# Which gap can expose mixing in $p^2$?

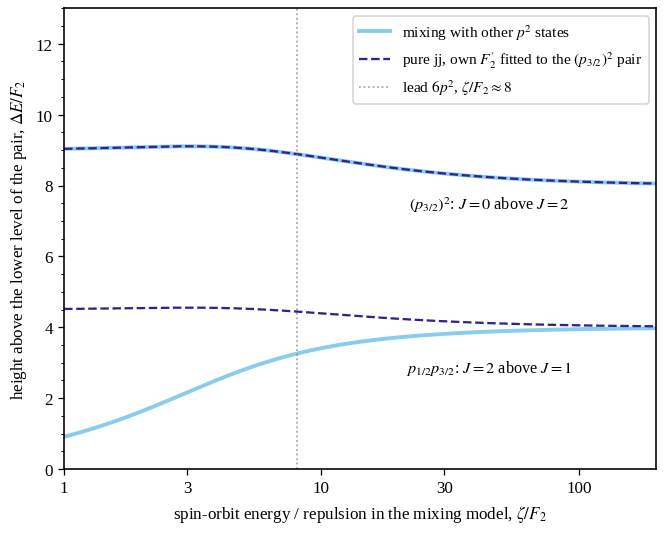

The solid curves diagonalize all $p^2$ states with one radial function, Slater parameter $F_2$ and spin-orbit energy $\zeta\,\mathbf l\cdot\mathbf s$. The dashed curves forbid mixing between $j$-configurations but allow an adjusted repulsion, $F_2'$.

## What the curves separate

1. **The upper curves coincide.** $F_2'$ was fitted to this gap, so the agreement carries no evidence for either explanation.

2. **The lower dashed curve runs at half the upper one.** Pure jj coupling gives gaps of $4F_2'$ and $8F_2'$. Their ratio is ½ whatever the repulsion.

3. **The lower solid curve falls away towards the left.** The two $J=2$ levels repel, while $J=1$ has no partner in $p^2$. On the dotted line, let $d$ be this curve's distance below 4. The lower $J=2$ has dropped by $dF_2$, so the upper one has risen by the same amount.

4. **The upper gap conceals a larger shift.** On the dotted line it is about 8.9, only 0.9 above its jj limit of 8. Since its lower edge rose by $d$, its $J=0$ edge must have risen by $0.9+d$, about twice as far as $J=2$.

## The measurement

Measure the four excited $6p^2$ levels of lead relative to the ground level, and form the ratio of the lower gap to the upper. Mixing puts it about a quarter below ½, so modest precision suffices to reject pure jj with a single $F_2'$.

A low ratio could also come from different radial functions for $p_{1/2}$ and $p_{3/2}$, or from other configurations. Hence a second step: obtain $\zeta/F_2$ from the ratio alone and $F_2$ from the upper gap, then predict the interval from the ground $J=0$ to $J=1$. Repulsion lowers the ground level by as much as it raises the upper $J=0$, so for $\zeta/F_2=8$ the interval is

$$\left(\tfrac32\cdot 8-5+0.9+d\right)F_2=(7.9+d)F_2 .$$

This interval was not used in the fit. Agreement would support mixing within $p^2$; a clear miss would call for those further effects.